# Self-annihilation height of antiphase domains

Dear colleague,

Your GaAs film on Si(001) with a miscut of 0.15° poses a geometrical question: at what height do the two boundaries of an antiphase domain meet? Three rows of atoms are enough to derive the answer, and the same count then extends to your terraces.

**Premises.** The steps run along $[1\bar10]$ and are one atomic layer high, $s=a/4$. Arsenic occupies the first film layer on every terrace. A single-layer step exchanges the two face-centred cubic sublattices of the diamond lattice, so Ga and As change places from one terrace to the next, and an antiphase boundary starts at each step. I take the boundaries as flat {111} planes that lean inwards over every second terrace. Film and substrate share one cubic lattice parameter, assumed to be $a=$ 0.55 nm. All lengths below therefore belong to this model.

**The three-row model.** Put the domain on a level interface first. Let $x$ run along $[110]$ and $z$ along $[001]$. Follow the sublattice that carries Ga in the main phase; inside the antiphase domain its sites carry As. Seen along $[1\bar10]$, its atoms form rows with spacing

$$b=\frac{a}{\sqrt2}$$

in each (001) plane. Successive planes of this sublattice are $a/2$ apart and are displaced sideways by $b/2$.

The left boundary is a $(11\bar1)$ plane, which contains the lattice vector $\tfrac a2[101]$. The right one is a $(111)$ plane, which contains $\tfrac a2[\bar101]$. For each rise of $a/2$, these vectors carry the boundaries inwards by $b/2$ each. The domain thus loses a width $b$, which is one row, per plane.

Start with three rows, centred at $x=b/2,\,3b/2,\,5b/2$, between boundaries at $x=0$ and $x=3b$. Heights are measured from this first plane:

| Plane $m$ | Height (nm) | Width (nm) | Antiphase rows |
|---|---|---|---|
| 0 | 0 | 1.17 | 3 |
| 1 | 0.275 | 0.778 | 2 |
| 2 | 0.55 | 0.389 | 1 |
| 3 | 0.825 | 0 | 0 |

With $N$ rows at the base, plane $m$ holds $N-m$ of them, and the boundaries meet at plane $m=N$. Since $w=Nb$,

$$h=N\frac a2=\frac{w}{\sqrt2}.$$

The smallest case, $N=1$, already obeys this: one row of width $a/\sqrt2$ closes after a rise of $a/2$.

**The general statement.** Let both boundaries make an angle $\varphi$ with (001). The left one follows $z=x\tan\varphi$ and the right one $z=(w-x)\tan\varphi$. They cross at $x=w/2$, so

$$h=\frac w2\tan\varphi .$$

For {111} planes, the angle between the normals $[111]$ and $[001]$ gives $\cos\varphi=1/\sqrt3$. Hence $\tan\varphi=\sqrt2$, $\varphi=$ 54.74°, and $h=w/\sqrt2$. The row count and the continuous geometry agree for every whole number $N$.

**Your miscut.** Equally spaced single-layer steps give terraces of width

$$w=\frac{a}{4\tan\theta},\qquad h=\frac{a}{4\sqrt2\,\tan\theta}.$$

At $\theta=$ 0.15° the terrace width is 52.5 nm, and the boundaries meet at $h=$ 37.138 nm. In units of the row spacing, $w/b=1/(2\sqrt2\tan\theta)=$ 135.05, which does not depend on the assumed $a$. A domain with the nearest whole number of rows, 135, closes at 37.125 nm. Rounding to a whole row changes $h$ by at most $a/4$.

**The step itself.** On a staircase the two boundaries start at different heights. Let the steps descend towards $+x$ and measure $z$ from the antiphase terrace. The neighbouring film on the left begins at $z=s$, so the left boundary is $z=s+x\tan\varphi$. The right boundary still starts at the terrace edge, $x=w$, $z=0$. Equating the two lines gives

$$h_{\rm step}=\frac{w\tan\varphi+s}{2}=\frac{w}{\sqrt2}+\frac a8 .$$

Because $s=w\tan\theta$, the relative increase is $\tan\theta/\tan\varphi$, or 0.19 percent here. The meeting height becomes 37.207 nm.

**What a thinner film would show.** Return to the level model, with main and antiphase regions of equal initial width $w$ alternating along $x$. At height $z\le h$ the antiphase width is $w(1-z/h)$ in a period $2w$. The antiphase area fraction is therefore

$$f(z)=\frac12\left(1-\frac zh\right).$$

At $z=$ 20 nm this gives $f=$ 0.231. The fraction falls linearly from one half at the interface to zero at $h$, so in this model a plan-view area fraction at a known height below $h$ determines the closing height: $h=z/(1-2f)$.

Compared with the plan-view height $z=$ 20 nm, the closing height $h$ is larger at your miscut but smaller once $\theta$ exceeds 0.279°, where the antiphase domains have already closed below $z$. The plot shows $h$ in the level model against the miscut, with $a=$ 0.55 nm held fixed.

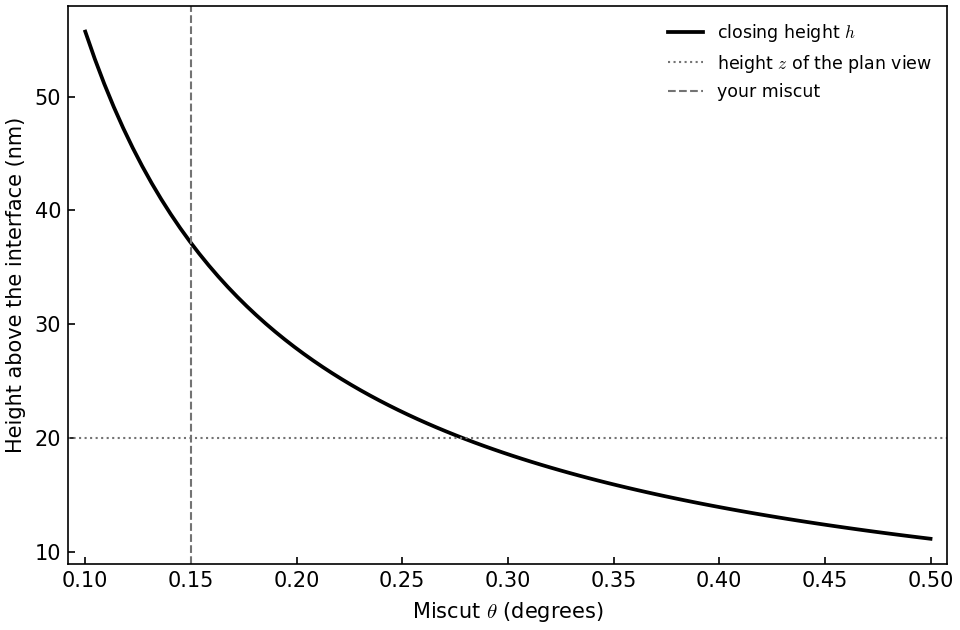

